Dear colleague,

A reflective mask raised by $h$ moves the wafer image by $h\tan\theta/M$ along the plane of incidence, where $\theta$ is the angle between the chief ray and the mask normal and $M$ is the reduction. This rule assumes that the light forming the image travels along the chief ray. I shall show you where that assumption enters, derive the first correction when it is dropped, and evaluate it for your flatness error of 50 nm at $\theta=6^\circ$ and $M=4$.

\medskip\noindent\textbf{Premises.}
Let $z$ point along the mask normal towards the optics, with the nominal mask plane at $z=0$. Let $x$ lie in the plane of incidence, in the direction in which the chief ray advances along the mask. The mask carries lines perpendicular to that plane, of pitch $Mp$, and the height error is a rigid translation without tilt. The light is scalar and monochromatic, with $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. All directions lie in the plane of incidence and are labelled by their sine $s$, with cosine $c(s)=\sqrt{1-s^2}$; the chief ray has $s_0=\sin\theta$. The optics are free of aberrations, image $z=0$ onto the wafer, and transmit uniformly the directions with $|s-s_0|<\rho=\mathrm{NA}/M$, where NA is the numerical aperture at the wafer. The wafer axis is oriented so that $x$ is imaged at $X=x/M$.

\medskip\noindent\textbf{Where the assumption enters.}
An incident wave $\exp\{ik[sx-c(s)z]\}$ produces the reflected orders
\begin{equation}
E=\sum_m r_m(s)\,e^{ik[s_mx+c(s_m)z]},\qquad s_m=s+\frac{m\lambda}{Mp}.
\end{equation}
The coefficients $r_m(s)$ contain the absorber and the multilayer, whatever their thickness. Raising the mask replaces $z$ by $z-h$ in the whole solution. This multiplies the incident wave by $e^{ikc(s)h}$, and dividing by that factor restores the original illumination. Hence
\begin{equation}
r_m\;\longrightarrow\;r_m\,e^{-ik[c(s)+c(s_m)]h}.
\end{equation}
The part containing $c(s)$ is common to all orders and cancels in the intensity, so the reflection brings no factor of two.

Take two orders with sines $\bar s-u$ and $\bar s+u$, where $u=\lambda/(2Mp)$, and call their angles $\theta_a$ and $\theta_b$. With $K=2\pi/p$, they interfere on the wafer in a fringe $\cos(KX+\phi+KhT/M)$, where $\phi$ is the phase at $h=0$ and
\begin{equation}\label{eq:T}
T(\bar s,u)=\frac{c(\bar s-u)-c(\bar s+u)}{2u}=\tan\frac{\theta_a+\theta_b}{2}.
\end{equation}
The fringe therefore moves by $-hT/M$: it follows the bisector of the two orders, regardless of their amplitudes. The assumption enters when we replace both orders by the chief ray, setting $\bar s=s_0$ and letting $u\to0$. Then $T\to-c'(s_0)=\tan\theta$, and
\begin{equation}\label{eq:rule}
\delta X_0=-\frac{h\tan\theta}{M}.
\end{equation}
The sign says that a raised mask moves the image towards negative $X$.

\medskip\noindent\textbf{Dropping the assumption.}
Illuminate with two mutually incoherent point poles at $s_0\pm v$, with $v>0$ and intensities $P_\pm$. Require
\begin{equation}\label{eq:two}
v<\rho,\qquad |2u-v|<\rho,\qquad 2u+v>\rho,\qquad 4u-v>\rho .
\end{equation}
The pupil then passes orders $0$ and $-1$ of the upper pole and orders $0$ and $+1$ of the lower one. These pairs are centred on $\bar s=s_0\pm d$, with $d=v-u$, and have slopes $T_\pm=T(s_0\pm d,u)$. Their complex fringe amplitudes at $h=0$ are
\begin{equation}
F_+=P_+\,r_0(s_0+v)\,r_{-1}^*(s_0+v),\qquad
F_-=P_-\,r_1(s_0-v)\,r_0^*(s_0-v).
\end{equation}
Adding the two intensities gives a constant plus $2\,\mathrm{Re}[F(h)e^{iKX}]$, with
\begin{equation}
F(h)=F_+e^{iKhT_+/M}+F_-e^{iKhT_-/M}.
\end{equation}
The image is a sinusoid, so its line centres move by $\delta X=-[\arg F(h)-\arg F(0)]/K$, provided $F(0)\neq0$.

Write $F_\pm=A_\pm e^{i\phi_\pm}$ and $\Delta\phi=\phi_+-\phi_-$, and define the real numbers $\eta$ and $\kappa$ by $\eta+i\kappa=(F_+-F_-)/(F_++F_-)$. Explicitly,
\begin{equation}\label{eq:eta}
\eta=\frac{A_+^2-A_-^2}{D},\qquad
\kappa=\frac{2A_+A_-\sin\Delta\phi}{D},\qquad
D=A_+^2+A_-^2+2A_+A_-\cos\Delta\phi .
\end{equation}
With $\bar T=(T_++T_-)/2$, $\Delta T=(T_+-T_-)/2$ and $\psi=Kh\,\Delta T/M$, the sum becomes
\begin{equation}
\frac{F(h)}{F(0)}=e^{iKh\bar T/M}\left[\cos\psi+i(\eta+i\kappa)\sin\psi\right].
\end{equation}
As long as $\cos\psi-\kappa\sin\psi$ stays positive, its phase gives
\begin{equation}\label{eq:full}
\delta X=-\frac{h\bar T}{M}-\frac1K\arctan\frac{\eta\sin\psi}{\cos\psi-\kappa\sin\psi}.
\end{equation}
The arctangent expands as $\eta\psi+\eta\kappa\psi^2+O(\psi^3)$. To first order in $h$, the slope $\tan\theta$ in \eqref{eq:rule} is thus replaced by $\bar T+\eta\,\Delta T$.

To expand the slopes, note that \eqref{eq:T} is the average of $t(s)=-c'(s)=s/c(s)$ over the interval between the two orders. At the chief ray, $t'=1/\cos^3\theta$ and $t''=3\sin\theta/\cos^5\theta$. Over the two intervals, $s-s_0$ has the mean $\pm d$ and the mean square $d^2+u^2/3$. Through second order in $d$ and $u$, therefore,
\begin{equation}
T_\pm=\tan\theta\pm\frac{d}{\cos^3\theta}+\frac{(u^2+3d^2)\sin\theta}{2\cos^5\theta},
\end{equation}
and the shift linear in $h$ is
\begin{equation}\label{eq:result}
\delta X\simeq-\frac{h\tan\theta}{M}\,(1+\epsilon_1+\epsilon_2),\qquad
\epsilon_1=\frac{\eta\,d}{\sin\theta\cos^2\theta},\qquad
\epsilon_2=\frac{u^2+3d^2}{2\cos^4\theta}.
\end{equation}

The first correction is $\epsilon_1$. It needs both an offset of the pairs from the chief ray, $d\neq0$, and unequal fringe amplitudes, $\eta\neq0$. For a thin mask, defined by coefficients independent of $s$, symmetric lines centred on $x=0$ have $r_1=r_{-1}$. Equal poles then give $F_-=F_+^*$ and $\eta=0$, which leaves $\epsilon_2$ as the leading correction. For a thick mask the coefficients depend on $s$, and the two poles arrive at different angles, so equal poles no longer enforce $A_+=A_-$.

\medskip\noindent\textbf{Size in your setting.}
Your values give $\delta X_0=-1.314$ nm. For the corrections I assume a model system with $\lambda=13.5$ nm, $\mathrm{NA}=0.33$, $p=40$ nm and $v=0.8\,\rho$. Then $u=0.0422$, $v=0.0660$ and $d=0.0238$, which satisfy \eqref{eq:two}, and the poles strike the mask at $9.8^\circ$ and $2.2^\circ$. To represent the thick mask I also assume $A_+/A_-=0.8$ and $\Delta\phi=20^\circ$. The corrections below belong to this model. It has $\eta=-0.115$, $\kappa=0.174$ and $\psi=0.0476$, so that $\epsilon_1=-2.64\,\%$ and $\epsilon_2=0.18\,\%$.

\begin{center}
\begin{tabular}{lr}
Contribution & Shift at the wafer (pm)\\
\hline
Chief-ray rule, $\delta X_0$ & $-1313.8$\\
First correction, $\epsilon_1\delta X_0$ & $34.7$\\
Second correction, $\epsilon_2\delta X_0$ & $-2.3$\\
\hline
Expansion \eqref{eq:result} & $-1281.5$\\
Unexpanded formula \eqref{eq:full} & $-1281.1$
\end{tabular}
\end{center}

The first correction reduces the magnitude of the shift, because the stronger fringe belongs to the pair whose bisector is nearer the mask normal. It is more than ten times the size of the second. The expansion misses the unexpanded value by 0.35 pm, of which 0.29 pm is the term $-\eta\kappa\psi^2/K$, quadratic in $h$.

You can also bound the first correction without my assumed amplitudes. If $\cos\Delta\phi\ge0$, then $D\ge A_+^2+A_-^2$, and \eqref{eq:eta} gives $|\eta|\le1$, with equality when one fringe is absent. For the same pitch and poles, $|\epsilon_1|$ is then at most $23\,\%$, or 0.30 nm at the wafer.

\medskip\noindent\textbf{Consequences for correcting the error.}
Displacing the mask pattern sideways by $x_p$ multiplies $r_m$ by $e^{-ik(s_m-s)x_p}$ and moves every fringe by $x_p/M$. Writing the pattern at $x_p=h\tan\theta=5.26$ nm therefore cancels \eqref{eq:rule} and leaves a residual of 32.7 pm in the model. This residual depends on the pitch through $d$. At $p=\lambda/(2Mv)=25.6$ nm, which also satisfies \eqref{eq:two}, both poles send their light along the same two directions, and $\epsilon_1$ vanishes for any $\eta$.

How large is the residual at other pitches? The plot shows $\delta X-\delta X_0$ from \eqref{eq:full} for three ratios $A_+/A_-$ over pitches that satisfy \eqref{eq:two}, with $h=50$ nm, $\Delta\phi=20^\circ$ and the pole directions held fixed. Equal amplitudes leave only the small second correction; the other two curves cross that one at $p=25.6$ nm, where $d=0$, and depart from it in opposite directions, by tens of picometres at the larger pitches.

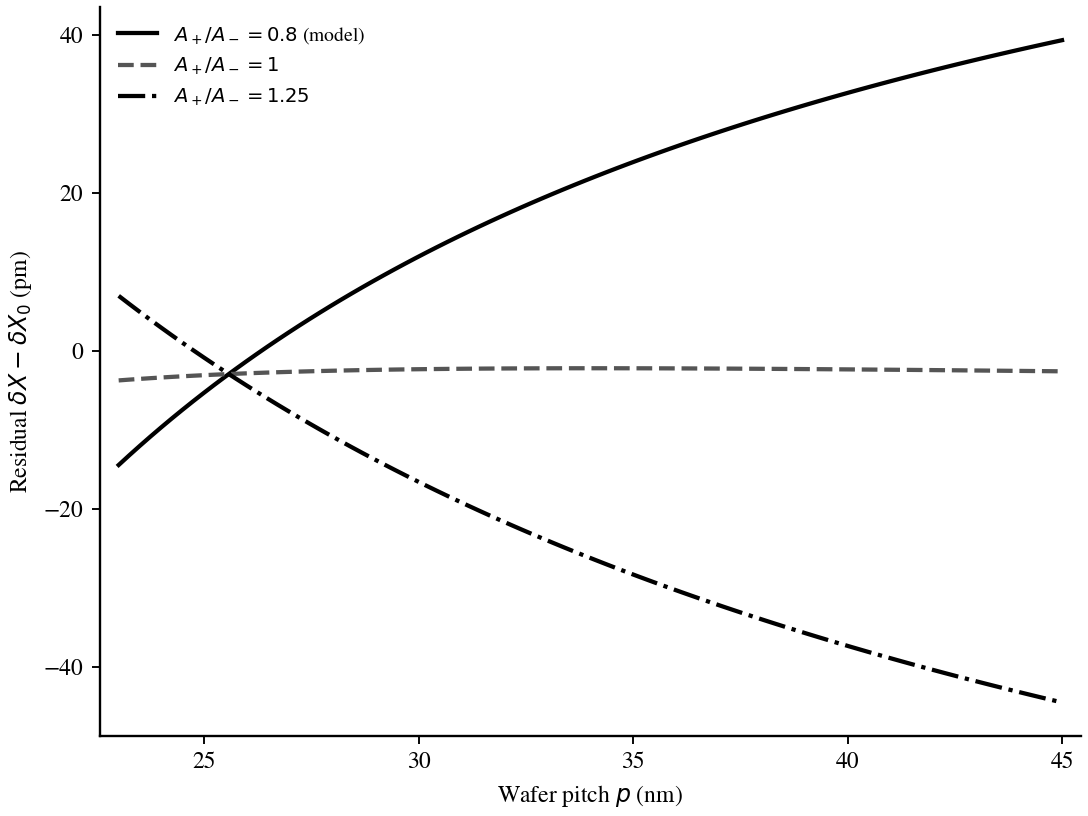

At a pitch with $d\neq0$ you can obtain $\eta$ from a focus series at $h=0$. Let the image side be telecentric and in vacuum, so that an order of sine $s$ reaches the wafer with sine $M(s-s_0)$. Moving the wafer by $f$ away from the optics adds the phase $kf\,c\big(M(s-s_0)\big)$ to that order. Since $T$ is odd in its first argument, the two fringe phases change by $\mp Kf\,T(Md,Mu)$. The sum that led to \eqref{eq:full} now gives
\begin{equation}
\left.\frac{\partial\,\delta X}{\partial f}\right|_{f=0}=\eta\,T(Md,Mu),
\end{equation}
which in the model is $-11.1$ pm per nanometre of focus. Divide your measured slope by $T(Md,Mu)$ to find $\eta$; then \eqref{eq:result} gives the first correction for your own mask without a calculation of its reflection coefficients.

With best regards.